Question: Where does the random telegraph spectrum come from, and can it be derived in two independent ways?

I am modelling the current through a CoFeB/MgO tunnel junction with a superparamagnetic free layer as a signal that jumps between two levels, one for the parallel and one for the antiparallel orientation. The mean dwell times are τ₁ and τ₂, and the step is ΔI. For the one-sided noise spectrum I want to use the Machlup formula,

S(f) = 4ΔI² / [(τ₁ + τ₂)((1/τ₁ + 1/τ₂)² + (2πf)²)].

Why is the corner set by the sum of the two rates, when a full switching cycle takes τ₁ + τ₂ on average? Where does the factor 4 come from? And what does detailed balance add? I would like to see two derivations that do not lean on each other, with the assumptions of each spelled out.

Answer

The first derivation below evolves probabilities with a master equation and transforms the correlation function. The second Fourier transforms the sequence of jumps directly and averages over the dwell times, using neither a master equation nor a correlation function.

Conventions and results

Call the parallel state 1 and the antiparallel state 2, and let them carry the fixed currents I₁ and I₂. Jumps take no time, and the current has no other source of fluctuation. With an indicator n(t) that equals 1 in state 1 and 0 in state 2,

I(t) = I₂ + ΔI n(t),   ΔI = I₁ − I₂.

The time τ₁ is the mean interval between entering state 1 and leaving it, and τ₂ is the same for state 2. Angle brackets denote ensemble averages, δI = I − ⟨I⟩ is the deviation from the stationary mean, and σ² = ⟨δI²⟩ is the variance. For a record of duration Θ, and with ω = 2πf > 0, define

X(ω) = ∫₀^Θ δI(t) exp(−iωt) dt,

S(f) = limit of (2/Θ)⟨|X(ω)|²⟩ as Θ → ∞.   (1)

A real signal has |X(−ω)| = |X(ω)|, so the 2 in (1) folds the negative frequencies onto the positive ones. By Parseval's theorem the normalization is then ∫₀^∞ S(f) df = σ². The symbol S(0) means the limit f → 0.

There are four statements to prove. The occupation of either state relaxes at the rate

1/τ = 1/τ₁ + 1/τ₂.   (A)

The variance is

σ² = ΔI² τ₁τ₂/(τ₁ + τ₂)².   (B)

The spectrum is

S(f) = 4ΔI² / [(τ₁ + τ₂)(1/τ² + (2πf)²)].   (C)

If the layer is in thermal equilibrium at temperature T, with free energies F₁ and F₂ for the two states and Boltzmann's constant k, then

τ₁/τ₂ = exp[(F₂ − F₁)/kT].   (D)

Derivation 1: master equation and correlation function

Step 1. The rates.

Suppose that in a short interval dt the layer leaves state 1, if it is there, with probability r₁ dt, and leaves state 2, if it is there, with probability r₂ dt. The rates r₁ and r₂ are constants that do not depend on the earlier history, which is the Markov property. The probability Q(t) of staying in state 1 without interruption obeys dQ/dt = −r₁Q, so Q = exp(−r₁t). The mean dwell time is ∫₀^∞ Q dt = 1/r₁. Hence r₁ = 1/τ₁, and in the same way r₂ = 1/τ₂.

Step 2. Relaxation.

The probability p₁ of state 1 loses by jumps out and gains by jumps in:

dp₁/dt = −p₁/τ₁ + p₂/τ₂.

Inserting p₂ = 1 − p₁ gives

dp₁/dt = 1/τ₂ − (1/τ₁ + 1/τ₂) p₁.   (2)

The right side vanishes at the stationary probabilities

P₁ = τ₁/(τ₁ + τ₂),   P₂ = τ₂/(τ₁ + τ₂).   (3)

The difference p₁ − P₁ obeys the homogeneous part of (2), so

p₁(t) = P₁ + [p₁(0) − P₁] exp(−t/τ),   (4)

with τ given by (A). The rates add because an excess ε in state 1 is also a deficit ε in state 2. The excess raises the outflow by ε/τ₁, the deficit lowers the inflow by ε/τ₂, and both changes reduce ε. Since 1/τ exceeds each rate, τ is shorter than either dwell time.

Step 3. Variance.

The indicator satisfies n² = n, so in the stationary state ⟨n²⟩ = ⟨n⟩ = P₁. Therefore

σ² = ΔI² (P₁ − P₁²) = ΔI² P₁P₂,

which is (B) by (3). Because τ = τ₁τ₂/(τ₁ + τ₂), this can also be written

σ² = ΔI² τ/(τ₁ + τ₂).   (5)

Step 4. Correlation function.

For t ≥ 0 the average ⟨n(0)n(t)⟩ is the probability of finding state 1 at both times. It equals P₁ times the conditional probability of state 1 at time t, given state 1 at time 0. By the Markov property that conditional probability is the solution (4) with p₁(0) = 1, so

⟨n(0)n(t)⟩ = P₁ [P₁ + P₂ exp(−t/τ)].

Subtract ⟨n⟩² = P₁² and multiply by ΔI². Stationarity makes the result even in the lag t:

C(t) = ⟨δI(0)δI(t)⟩ = σ² exp(−|t|/τ).   (6)

Step 5. Spectrum.

Writing |X|² as a double integral over times t′ and t″ gives the integrand C(t′ − t″) exp[−iω(t′ − t″)] after averaging. A given lag t = t′ − t″ occurs over a length Θ − |t| of the record. Combining positive and negative lags,

(2/Θ)⟨|X|²⟩ = 4 ∫₀^Θ (1 − t/Θ) C(t) cos(ωt) dt.

The part containing t/Θ is at most 4σ²τ²/Θ in magnitude and vanishes as Θ → ∞. What remains is the Wiener–Khinchin relation,

S(f) = 4 ∫₀^∞ C(t) cos(ωt) dt.   (7)

One factor 2 here comes from the one-sided convention and the other from the two signs of the lag. The integral of exp(−t/τ) cos(ωt) is the real part of 1/(1/τ + iω), which is τ/(1 + ω²τ²). Thus

S(f) = 4σ²τ/(1 + ω²τ²).   (8)

Inserting (5) and dividing numerator and denominator by τ² gives (C). The spectrum has the plateau S(0) = 4σ²τ and falls to half of it at the corner frequency f_c = 1/(2πτ).

Step 6. Detailed balance.

The stationary form of the master equation is P₁/τ₁ = P₂/τ₂, which says that the probability fluxes in the two directions are equal. In thermal equilibrium the probability of state j is proportional to exp(−Fⱼ/kT), where Fⱼ is the free energy of all the microscopic configurations assigned to that state. Substituting these weights into the flux balance gives (D).

Derivation 2: a train of alternating jumps

Step 1. The dwell times.

Now describe the signal by its successive dwell times, which alternate between the two states. Take them to be mutually independent, with probability densities w₁(u) and w₂(u) that have means τ₁ and τ₂ and finite variances. The shapes of the densities are left open until Step 5. Define their characteristic functions

φⱼ(ω) = ∫₀^∞ wⱼ(u) exp(−iωu) du,   j = 1, 2.

Since each dwell time has a density, |φⱼ| < 1 for ω > 0.

Step 2. Time fractions, variance and dwell-time ratio.

A cycle is one stay in state 1 followed by one stay in state 2. By the law of large numbers, N cycles last N(τ₁ + τ₂) to leading order in N, and Nτ₁ of this time is spent in state 1. Define the stationary ensemble by choosing the moment of observation uniformly along a long record. The probabilities of the states are then the time fractions

P₁ = τ₁/(τ₁ + τ₂),   P₂ = τ₂/(τ₁ + τ₂).

The mean current is I₂ + P₁ΔI, so δI equals P₂ΔI in state 1 and −P₁ΔI in state 2. Its mean square is

σ² = P₁(P₂ΔI)² + P₂(P₁ΔI)² = ΔI² P₁P₂,

which is (B). In thermal equilibrium, with time fractions equal to canonical probabilities, P₁/P₂ = exp[(F₂ − F₁)/kT]. Since P₁/P₂ = τ₁/τ₂, this is (D).

Step 3. The Fourier transform as a sum over jumps.

Take a record of N complete cycles that starts just before an entry into state 1. It contains 2N jumps at times tₘ, with m = 0, 1, …, 2N − 1, and jump m changes the current by (−1)ᵐΔI. The derivative of the current is therefore a train of delta functions of alternating sign. Integration by parts in the definition of X gives

iωX = ΔI Y + δI(0) − δI(Θ) exp(−iωΘ),

Y = Σₘ (−1)ᵐ exp(−iωtₘ).   (9)

The two boundary terms together are at most 2|ΔI| in magnitude, whatever N is. Step 4 shows that ⟨|Y|²⟩ grows in proportion to N, so the boundary terms and their cross products with Y drop out after division by N.

A record of fixed duration N(τ₁ + τ₂) differs from this one by a stretch of order √N cycles, by the central limit theorem. The mean-square amplitude of that stretch is of order √N, so it drops out as well. Definition (1) becomes

S(f) = 2ΔI²/[(τ₁ + τ₂)ω²] × limit of ⟨|Y|²⟩/N.   (10)

Step 4. The sum over pairs of jumps.

In |Y|² each jump paired with itself contributes 1, and the other terms come in complex conjugate pairs:

|Y|² = 2N + 2 Re Σ (−1)ˡ⁻ᵐ exp[−iω(tₗ − tₘ)],

where the sum runs over l > m. The interval tₗ − tₘ is a sum of independent dwell times, so the average of its phase factor is a product with one φ for each dwell.

Fix a jump into state 1. The next jump has the opposite sign and follows after one stay in state 1, the one after that has the same sign and follows after a full cycle, and so on. The later jumps therefore contribute the geometric series

A₁ = −φ₁ + φ₁φ₂ − φ₁²φ₂ + φ₁²φ₂² − … = −φ₁(1 − φ₂)/(1 − φ₁φ₂).

For a jump into state 2 the labels are exchanged:

A₂ = −φ₂(1 − φ₁)/(1 − φ₁φ₂).

Both series converge because |φ₁φ₂| < 1. In a finite record they are cut off at the last jump, but the missing tails decrease geometrically with distance from the end, so their sum stays bounded as N grows. There are N jumps of each kind, and hence

⟨|Y|²⟩/N → 2 Re(1 + A₁ + A₂).

Over the common denominator 1 − φ₁φ₂, the numerator of 1 + A₁ + A₂ is 1 − φ₁ − φ₂ + φ₁φ₂, which factorizes. With (10),

S(f) = 4ΔI² Re G(ω) / [(τ₁ + τ₂)ω²],

G = (1 − φ₁)(1 − φ₂)/(1 − φ₁φ₂).   (11)

On this route the 4 is the one-sided factor 2 times two jumps per cycle. The sum τ₁ + τ₂ enters through the number of cycles per unit time, which sets the prefactor. A form of G that separates the two states is

1/G = 1/(1 − φ₁) + 1/(1 − φ₂) − 1,   (12)

as follows by putting the right side over one denominator.

Step 5. Exponential dwell times.

Now take wⱼ(u) = (1/τⱼ) exp(−u/τⱼ). Then

φⱼ = 1/(1 + iωτⱼ),   1/(1 − φⱼ) = 1 + 1/(iωτⱼ).

In (12) the two reciprocal dwell times add:

1/G = 1 + (1/τ₁ + 1/τ₂)/(iω).

Using 1/τ as an abbreviation for their sum,

G = iω/(1/τ + iω),   Re G = ω²/(1/τ² + ω²).

The factor ω² cancels the one in the denominator of (11), and the result is (C).

Step 6. Relaxation.

It remains to show on this route that τ is the relaxation time. Let the layer enter state 1 at t = 0. It is in state 1 at time t if it has completed some number M = 0, 1, 2, … of cycles and the following stay in state 1 has not yet ended.

Let gⱼ(s) be the Laplace transform of wⱼ, with s > 0. The duration of M cycles has the transform (g₁g₂)ᴹ, and the probability that a stay in state 1 is still going on has the transform (1 − g₁)/s. Convolutions become products, so summing over M gives the transform of p₁(t):

L(s) = (1 − g₁)/[s(1 − g₁g₂)].

For exponential densities gⱼ = 1/(1 + sτⱼ), and

L(s) = (s + 1/τ₂)/[s(s + 1/τ)] = P₁/s + P₂/(s + 1/τ).

Inverting, p₁(t) = P₁ + P₂ exp(−t/τ). Exchanging the labels gives p₁(t) = P₁ − P₁ exp(−t/τ) for a start in state 2. The remaining part of an exponential dwell has the same distribution as a fresh one, so the start need not coincide with a jump. Any initial condition is a mixture of these two cases and relaxes at the rate (A).

As a check on the normalization, integrating (C) over positive f gives 4ΔI²/(τ₁ + τ₂) times τ/4. This equals the variance found from the time fractions in Step 2.

What each route assumes

Shared premises. Both routes take two sharp current levels, instantaneous jumps, switching statistics that do not change with time, and a record long enough for the limit in (1). Both describe the fluctuation about the mean. For your junction these are premises about the free layer: neither route derives the reduction of its magnetization to two states.

Route 1. The Markov property is assumed at the outset and used twice. It closes the equation for p₁, and it allows the same equation to propagate the conditional probability in the correlation function. Exponential dwell times are a consequence, and the decay of correlations is tied to the relaxation (4) by construction.

Route 2. The starting premise is that the dwell times are independent and have densities with finite variances. That suffices for the general spectrum (11). The variance (B) needs less, since it follows from the time fractions alone. The exponential shape is a separate premise, used for (A) and (C).

Once that shape is imposed, the two routes describe the same process. An exponential stay that has already lasted a time a survives a further time t with probability exp[−(a + t)/τⱼ]/exp(−a/τⱼ) = exp(−t/τⱼ), whatever a is. Together with the independence of successive stays, this is the Markov property.

What the exponential shape decides. At high frequency φ₁ and φ₂ tend to zero by the Riemann–Lebesgue lemma, so G → 1 and

S(f) ≈ 4ΔI²/[(τ₁ + τ₂)ω²]   (13)

for any densities allowed in route 2. The tail thus measures the product of the squared step size ΔI² and the number of jumps per unit time, 2/(τ₁ + τ₂).

For low frequency, let cⱼ² be the variance of the dwell time in state j divided by τⱼ². Expanding the characteristic function to second order,

1 − φⱼ ≈ iωτⱼ + ω²τⱼ²(1 + cⱼ²)/2,

1/(1 − φⱼ) ≈ 1/(iωτⱼ) + (1 + cⱼ²)/2.

Equation (12) then gives 1/G ≈ 1/(iωτ) + (c₁² + c₂²)/2, with τ still defined by (A). To leading order Re G = ω²τ²(c₁² + c₂²)/2, and (11) with (5) yields

S(0) = 2σ²τ (c₁² + c₂²).   (14)

Exponential dwell times have cⱼ² = 1, which restores the plateau 4σ²τ. If instead each stay consists of two independent exponential stages of mean τⱼ/2, then cⱼ² = 1/2. That signal has the same mean dwell times, variance and tail as the Markov signal, but half the plateau. Two levels and two mean dwell times are therefore not enough to imply (C).

What equilibrium adds. Statements (A), (B) and (C) were derived without a temperature, so they hold for any pair of constant rates, including rates set by a bias current. With two states the jumps alternate in direction, so the flux balance P₁/τ₁ = P₂/τ₂ holds in a driven stationary state too. The additional premise behind (D) is that P₁ and P₂ are Boltzmann weights, which for the junction means assuming that the read current leaves the layer in equilibrium. Even then (D) fixes the ratio and leaves the time scale open, because multiplying both dwell times by a common factor does not change it.

A model junction

Let the free layer have a moment of magnitude μ, and apply a field B along its direction in state 1. Assume the free energies F₁ = F₀ − μB and F₂ = F₀ + μB, with a common part F₀. With x = μB/kT, (D) becomes τ₁/τ₂ = exp(2x). To fix the time scale, assume also that the geometric mean τ₀ = √(τ₁τ₂) does not depend on the field. Then τ₁ = τ₀ exp(x) and τ₂ = τ₀ exp(−x), and (A), (B) and (C) give

f_c = cosh(x)/(πτ₀),

σ² = ΔI²/(4 cosh²(x)),

S(0) = ΔI²τ₀/(2 cosh³(x)).

In this model a field of either sign raises the corner and lowers both the variance and the plateau.

Take T = 300 K and the assumed parameters μ = 2 × 10⁻¹⁸ J/T, τ₀ = 1 ms and ΔI = 500 nA. The following values belong to this model and are not data for CoFeB/MgO.

At B = 0 both dwell times equal τ₀. The corner is at 318 Hz, with σ = 250 nA and S(0) = 1.25 × 10⁻¹⁶ A²/Hz.

At B = 2 mT the dwell times are τ₁ = 2.63 ms and τ₂ = 0.381 ms. The corner is at 479 Hz, with σ = 166 nA and S(0) = 3.68 × 10⁻¹⁷ A²/Hz.

At B = 4 mT they are τ₁ = 6.90 ms and τ₂ = 0.145 ms. The corner is at 1120 Hz, with σ = 71.0 nA and S(0) = 2.86 × 10⁻¹⁸ A²/Hz.

In the last case a mean cycle lasts 7.04 ms, while the relaxation time is τ = 0.142 ms, just below the shorter dwell time. Compared with zero field the layer switches less often, yet its corner frequency is higher, because the corner follows the sum of the rates.

The noise spectrum S(f) from (C) is plotted below for B = 0, 2 mT and 4 mT, with T, μ, τ₀ and ΔI held at the values above. As the field grows, the plateau drops and the corner moves up from 318 Hz to 1120 Hz, following the sum of the rates. The 1/f² tail drops too, because by (13) it follows the number of jumps per unit time, 2/(τ₁ + τ₂).

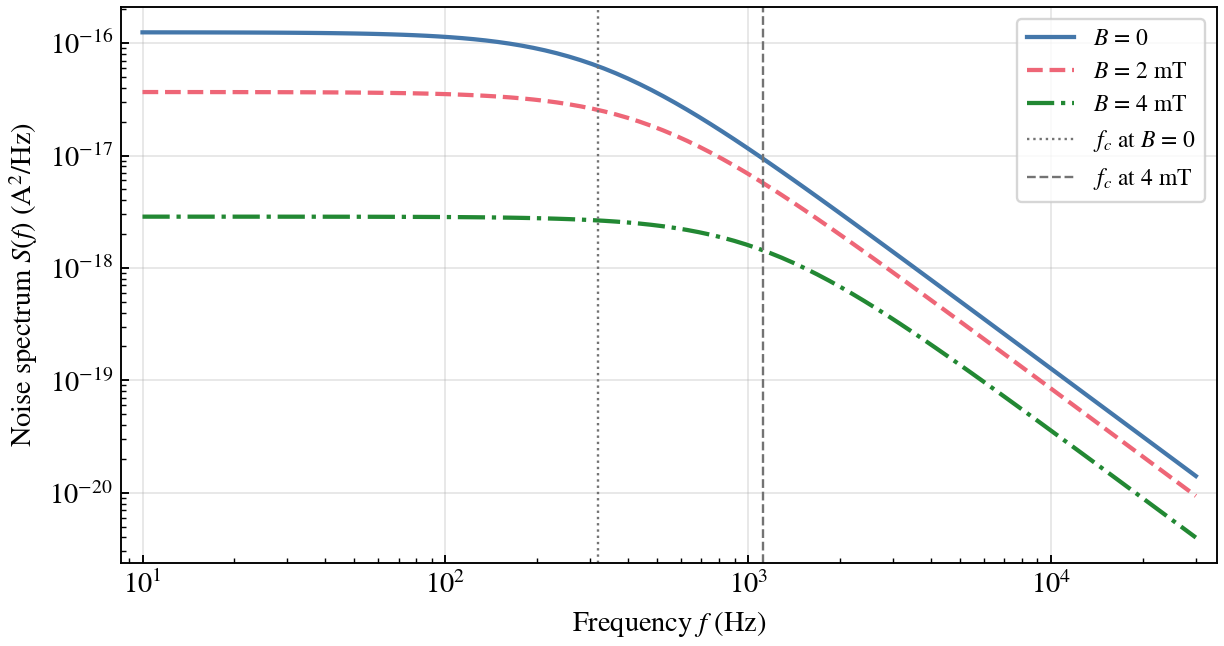

